\section*{Steering efficiency of a piston micromirror array}

\subsection*{Question}

A gapless array of flat mirrors is lit at normal incidence by a plane wave of wavelength $\lambda$. Each mirror moves along the array normal without tilting. The mirrors have pitch $p$ along $x$, and their depths repeat after $M$ mirrors, where $M\ge 2$. Within a period the depths are set so that the reflected phase rises from mirror to mirror in equal steps of $2\pi/M$. Show that, for $p/\lambda\to\infty$ at fixed $M$, the fraction of the reflected light that goes into the steered first order is
\begin{equation}
\eta=\left[\frac{\sin(\pi/M)}{\pi/M}\right]^2 .
\label{result}
\end{equation}
Evaluate the result for a sixteen-level array in a maskless lithography tool working at 248 nm.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The light is described by a scalar field $U$ with time factor $e^{-i\omega t}$. The wavelength $\lambda$ is that in the lossless medium above the mirrors, and $k=2\pi/\lambda$.
\item The $z$ axis points from the array towards the source. The plane $z=0$ contains the undepressed mirrors, and a mirror at depth $d\ge 0$ has its surface at $z=-d$.
\item The array is periodic without end along $x$, with period $\Lambda=Mp$. The depths do not vary along $y$, so the reflected field does not vary along $y$ either.
\item All mirrors have the same amplitude reflection coefficient $\rho$, with $R=|\rho|^2>0$. They fill the plane without gaps.
\item Reflection is local: above each mirror, the reflected field referred to $z=0$ is the one that an unbounded flat mirror at the same depth would give. Scattering at the side walls of the steps is thereby left out of the model.
\item The reflected light is the power that the reflected field carries away from the array. The steered order is the order $m=+1$ defined in part (b).
\end{enumerate}

\subsection*{(a) Depths that give the phase steps (3 marks)}

The incident wave is $U_0e^{-ikz}$, since it travels towards negative $z$. Above a flat mirror at depth $d$ the reflected wave has the form $Be^{ikz}$. By the definition of $\rho$, the reflected field at the mirror surface $z=-d$ is $\rho$ times the incident field there:
\begin{equation}
Be^{-ikd}=\rho\,U_0e^{ikd}
\quad\Longrightarrow\quad
B=\rho\,U_0e^{2ikd}.
\label{piston}
\end{equation}
Lowering a mirror by $d$ therefore adds the phase $2kd=4\pi d/\lambda$. The factor 2 comes from the path down to the mirror and the path back.

Number the mirrors of one period $j=0,1,\dots,M-1$, with mirror $j$ occupying $jp<x<(j+1)p$. The required phase is $2\pi j/M$. Setting $4\pi d_j/\lambda=2\pi j/M$ gives
\begin{equation}
d_j=\frac{j\lambda}{2M}.
\label{depth}
\end{equation}
The largest depth is $d_{M-1}=(M-1)\lambda/(2M)$, which is less than half a wavelength. The next mirror would need the phase $2\pi$. This has the same phase factor as zero, so that mirror can return to depth zero and begin the next period. The phase step across the period boundary is thus also $2\pi/M$, up to a whole turn.

By premise 5 the reflected field at $z=0$ is $U_0\,r(x)$, with
\begin{equation}
r(x)=\rho\,e^{2\pi ij/M}\quad\mbox{for } jp<x<(j+1)p ,
\label{screen}
\end{equation}
continued with period $\Lambda$.

\subsection*{(b) Diffraction orders (3 marks)}

The function $r(x)$ is bounded and periodic, so it has the Fourier coefficients
\begin{equation}
c_m=\frac{1}{\Lambda}\int_0^{\Lambda} r(x)\,e^{-2\pi imx/\Lambda}\,dx ,
\qquad m=0,\pm1,\pm2,\dots
\label{fourier}
\end{equation}
Each Fourier component continues into $z>0$ as a solution of the Helmholtz equation that travels away from the array or decays away from it. The reflected field is
\begin{equation}
U_r=U_0\sum_m c_m\,e^{2\pi imx/\Lambda+i\kappa_mz},
\qquad
\kappa_m=\sqrt{k^2-(2\pi m/\Lambda)^2},
\label{orders}
\end{equation}
where the root is positive if real and has positive imaginary part otherwise. A term with real $\kappa_m>0$ is a plane wave at an angle $\theta_m$ to the normal. Its $x$ component of the wave vector is $k\sin\theta_m=2\pi m/\Lambda$, so
\begin{equation}
\sin\theta_m=m\epsilon,
\qquad
\epsilon=\frac{\lambda}{\Lambda}=\frac{\lambda}{Mp}.
\label{angle}
\end{equation}
For $m=+1$ the light leaves towards positive $x$. This agrees with the geometry: the depths grow with $x$, so the normal of the surface that the steps approximate leans towards positive $x$.

\subsection*{(c) Power in each order (4 marks)}

The flux of a scalar field along $z$ is proportional to $\mathrm{Im}(U^*\partial_zU)/k$. With this normalisation the incident wave brings the flux $|U_0|^2$ to the array. Insert the reflected field (\ref{orders}) and average over one period. The product of order $m$ with a different order $m'$ contains the factor $e^{2\pi i(m-m')x/\Lambda}$, whose average over a period is zero. The squares of the single orders remain.

If $\kappa_m$ is real, order $m$ contributes $|U_0|^2|c_m|^2\kappa_m/k$. If $\kappa_m$ is imaginary, $U^*\partial_zU$ is real for that order and its flux is zero. Since $\kappa_m/k=\sqrt{1-m^2\epsilon^2}=\cos\theta_m$, the reflected flux divided by the incident flux is
\begin{equation}
D(\epsilon)=\sum_{|m|\epsilon<1}|c_m|^2\sqrt{1-m^2\epsilon^2}.
\label{total}
\end{equation}
The fraction of the reflected light in the steered order is therefore, for $\epsilon<1$,
\begin{equation}
f(\epsilon)=\frac{|c_1|^2\sqrt{1-\epsilon^2}}{D(\epsilon)} .
\label{fraction}
\end{equation}

\subsection*{(d) Limit of wide mirrors (4 marks)}

At fixed $M$ the coefficients $c_m$ do not depend on $\epsilon$, because the substitution $x=\Lambda t$ removes $\Lambda$ from (\ref{fourier}). Parseval's theorem holds for the square-integrable function $r$, and $|r|^2=R$ on every mirror. Hence
\begin{equation}
\sum_{m=-\infty}^{\infty}|c_m|^2=\frac1\Lambda\int_0^\Lambda|r(x)|^2dx=R .
\label{parseval}
\end{equation}
No root in (\ref{total}) exceeds 1, so $D(\epsilon)\le R$. For a lower bound, choose a whole number $K$ and take $\epsilon<1/K$. Keep the orders with $|m|\le K$, and replace each of their roots by the smallest one:
\begin{equation}
\sqrt{1-K^2\epsilon^2}\sum_{|m|\le K}|c_m|^2\;\le\;D(\epsilon)\;\le\;R .
\label{squeeze}
\end{equation}
Let $\epsilon\to0$ at fixed $K$. The root on the left tends to 1, so every limiting value of $D$ lies between $\sum_{|m|\le K}|c_m|^2$ and $R$. This is true for each $K$, and by (\ref{parseval}) the partial sum tends to $R$ as $K\to\infty$. Therefore $D(\epsilon)\to R$. The numerator of (\ref{fraction}) tends to $|c_1|^2$, and
\begin{equation}
\eta=\lim_{\epsilon\to0}f(\epsilon)=\frac{|c_1|^2}{R}.
\label{eta}
\end{equation}
The condition $\epsilon\to0$ at fixed $M$ is the stated condition $p/\lambda\to\infty$. It remains to find $c_1$.

\subsection*{(e) Contribution of a single mirror (4 marks)}

Split the integral (\ref{fourier}) into the $M$ mirrors of a period. On mirror $j$ the reflection factor is constant, and what is left is
\begin{equation}
I_j=\int_{jp}^{(j+1)p}e^{-2\pi imx/(Mp)}\,dx .
\label{single}
\end{equation}
Measure position from the mirror centre by writing $x=(j+\frac12)p+u$. The phase at the centre leaves the integral, and the limits become symmetric:
\begin{equation}
I_j=e^{-i\pi m(2j+1)/M}\int_{-p/2}^{p/2}e^{-2\pi imu/(Mp)}\,du .
\label{shift}
\end{equation}
The imaginary part of the integrand is odd in $u$ and integrates to zero. The real part is a cosine, and for $m\ne0$
\begin{equation}
\int_{-p/2}^{p/2}\cos\frac{2\pi mu}{Mp}\,du
=\frac{Mp}{\pi m}\sin\frac{\pi m}{M}
=p\,S\!\left(\frac{\pi m}{M}\right),
\qquad S(s)=\frac{\sin s}{s}.
\label{envelope}
\end{equation}
With $S(0)=1$ the formula also covers $m=0$, where the integral is $p$. The factor $S$ is the same for all mirrors, because they have equal width.

\subsection*{(f) Sum over the mirrors of a period (4 marks)}

Multiply $I_j$ by $\rho e^{2\pi ij/M}$, add over $j$ and divide by $\Lambda=Mp$:
\begin{equation}
c_m=\rho\,e^{-i\pi m/M}\,S\!\left(\frac{\pi m}{M}\right)
\frac1M\sum_{j=0}^{M-1}e^{2\pi i(1-m)j/M}.
\label{coefficient}
\end{equation}
The sum is geometric with ratio $w=e^{2\pi i(1-m)/M}$. If $m-1$ is a multiple of $M$, then $w=1$, and the sum is $M$. Otherwise $w\ne1$, and the sum is $(w^M-1)/(w-1)$. This is zero because $w^M=e^{2\pi i(1-m)}=1$. Light can thus appear in the orders
\begin{equation}
m=1+qM,\qquad q=0,\pm1,\pm2,\dots,
\label{selection}
\end{equation}
and all other coefficients vanish. In particular $c_0=0$ for $M\ge2$, so no light is reflected straight back.

For the steered order, $q=0$ and all $M$ terms of the sum equal 1. Hence
\begin{equation}
c_1=\rho\,e^{-i\pi/M}\,\frac{\sin(\pi/M)}{\pi/M},
\qquad
|c_1|^2=R\left[\frac{\sin(\pi/M)}{\pi/M}\right]^2 .
\label{cone}
\end{equation}
Division by $R$ according to (\ref{eta}) gives the result (\ref{result}). The reflectance cancels, since $\eta$ is a fraction of the reflected light. As a fraction of the incident light, the steered order carries $R\eta$ in the same limit.

\subsection*{(g) Where the remaining light goes (3 marks)}

For an order of the set (\ref{selection}),
\begin{equation}
\sin\frac{\pi(1+qM)}{M}=\sin\!\left(\frac{\pi}{M}+q\pi\right)=(-1)^q\sin\frac{\pi}{M}.
\label{sign}
\end{equation}
The numerator of $S^2$ is therefore the same for all these orders, and the denominator grows as $m^2$. In the limit of wide mirrors the fraction in order $m$ is
\begin{equation}
\eta_m=\frac{\eta}{m^2},\qquad m=1+qM .
\label{others}
\end{equation}
The strongest unwanted order is $m=1-M$, with the fraction $\eta/(M-1)^2$. For $M=2$ this is $m=-1$, which is as strong as the steered order: two levels cannot tell left from right. For $M\ge3$ the steered order is stronger than every other order.

The fractions must add up to 1, which checks (\ref{result}) independently of Parseval's theorem. With $a=1/M$, the known series $\sum_q(q+a)^{-2}=\pi^2/\sin^2(\pi a)$, valid for non-integer $a$, gives
\begin{equation}
\sum_{q=-\infty}^{\infty}\frac{\eta}{(1+qM)^2}
=\frac{\eta}{M^2}\,\frac{\pi^2}{\sin^2(\pi/M)}=1 .
\label{sumrule}
\end{equation}

\subsection*{(h) Second route and best setting (3 marks)}

The same efficiency follows from the phase error of the staircase. An ideal blazed surface would give the phase $2\pi x/\Lambda$, apart from a constant. On each mirror the constant phase of the staircase differs from this ramp by an error that runs linearly over a range of width $2\pi/M$. With the constant chosen so that the error $\delta$ vanishes at the mirror centres, $\delta$ is spread evenly between $-\pi/M$ and $\pi/M$. The coefficient $c_1$ is, up to a constant phase, $\rho$ times the mean of $e^{i\delta}$:
\begin{equation}
\frac{M}{2\pi}\int_{-\pi/M}^{\pi/M}e^{i\delta}\,d\delta=\frac{\sin(\pi/M)}{\pi/M}.
\label{error}
\end{equation}
Its square is (\ref{result}).

In the limit of wide mirrors, the equal steps are also the best piston setting for this order. Let the mirrors have arbitrary phases $\varphi_j$ in place of $2\pi j/M$. Parts (d) and (e) hold unchanged, and the sum in (\ref{coefficient}) for $m=1$ becomes
\begin{equation}
\frac1M\sum_{j=0}^{M-1}e^{i(\varphi_j-2\pi j/M)} .
\label{free}
\end{equation}
This is a mean of $M$ complex numbers of modulus 1. By the triangle inequality its modulus is at most 1, and it equals 1 if and only if all the numbers coincide. That requires $\varphi_j=2\pi j/M$ plus a common constant, up to whole turns. In the limit of wide mirrors, with $M$ flat mirrors of equal width per period, no choice of depths sends a larger fraction than $\eta$ into the first order.

\subsection*{(i) Dependence on the number of levels (2 marks)}

Put $s=\pi/M$, so that $0<s\le\pi/2$. The derivative of $S$ is
\begin{equation}
S'(s)=\frac{s\cos s-\sin s}{s^2}.
\label{slope}
\end{equation}
Its numerator is zero at $s=0$ and has the derivative $-s\sin s<0$, so $S'(s)<0$. As $S>0$ in this range, $\eta=S^2$ rises with each added level. The inequality $\sin s>s-s^3/6$ for $s>0$ gives $S>1-s^2/6>0$. Squaring and dropping the positive term $s^4/36$ yields a bound on the light lost to other orders:
\begin{equation}
1-\eta<\frac{\pi^2}{3M^2}.
\label{loss}
\end{equation}
Hence $\eta\to1$ as $M\to\infty$.

The plot below shows $\eta$ in the limit of wide mirrors for each whole number of levels from 2 to 16, together with the lower bound that follows from (\ref{loss}). The efficiency climbs steeply from 0.405 at $M=2$ to 0.811 at $M=4$, and then gains less and less with each added level. The bound lies well below the efficiency at $M=2$ but soon becomes a close estimate of it.

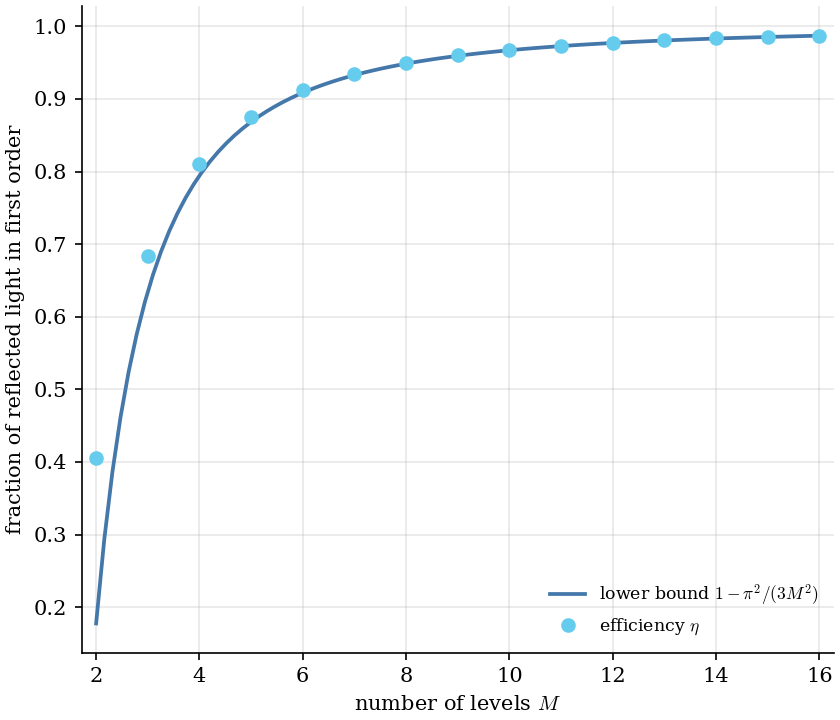

\subsection*{(j) Numerical illustration (3 marks)}

Take $\lambda=248$ nm and $M=16$, with an assumed mirror pitch $p=8000$ nm. The results are those of this model array.

\emph{Depths.} By (\ref{depth}), neighbouring mirrors differ in depth by $\lambda/(2M)=7.75$ nm within a period, and the full stroke is $(M-1)\lambda/(2M)=116.25$ nm.

\emph{Direction.} The period is $\Lambda=Mp=0.128$ mm. By (\ref{angle}) the steered beam leaves at $\theta_1=1.94$ mrad to the normal.

\emph{Efficiency.} From (\ref{result}),
\begin{equation}
\eta=\left[\frac{\sin(\pi/16)}{\pi/16}\right]^2=0.9872.
\label{value}
\end{equation}
In the limit of wide mirrors, the steered order receives 98.72 per cent of the reflected light, and 1.28 per cent goes elsewhere. The bound (\ref{loss}) allows a loss of 1.285 per cent. By (\ref{others}), in the same limit, the two strongest unwanted orders, $m=-15$ and $m=17$, receive 0.439 and 0.342 per cent.

\emph{Finite pitch.} Insert $|c_m|^2=|c_1|^2/m^2$ into (\ref{fraction}). The coefficient $|c_1|^2$ cancels, and
\begin{equation}
f(\epsilon)=\sqrt{1-\epsilon^2}\left[\sum_{m=1+qM,\;|m|\epsilon<1}
\frac{\sqrt{1-m^2\epsilon^2}}{m^2}\right]^{-1}.
\label{finite}
\end{equation}
For the assumed pitch this sum gives $f=0.98758$, against the limiting value $\eta=0.98721$. The two agree to better than one part in a thousand, and at the assumed pitch the sixteen-level model array steers 98.8 per cent of its reflected light into the first order.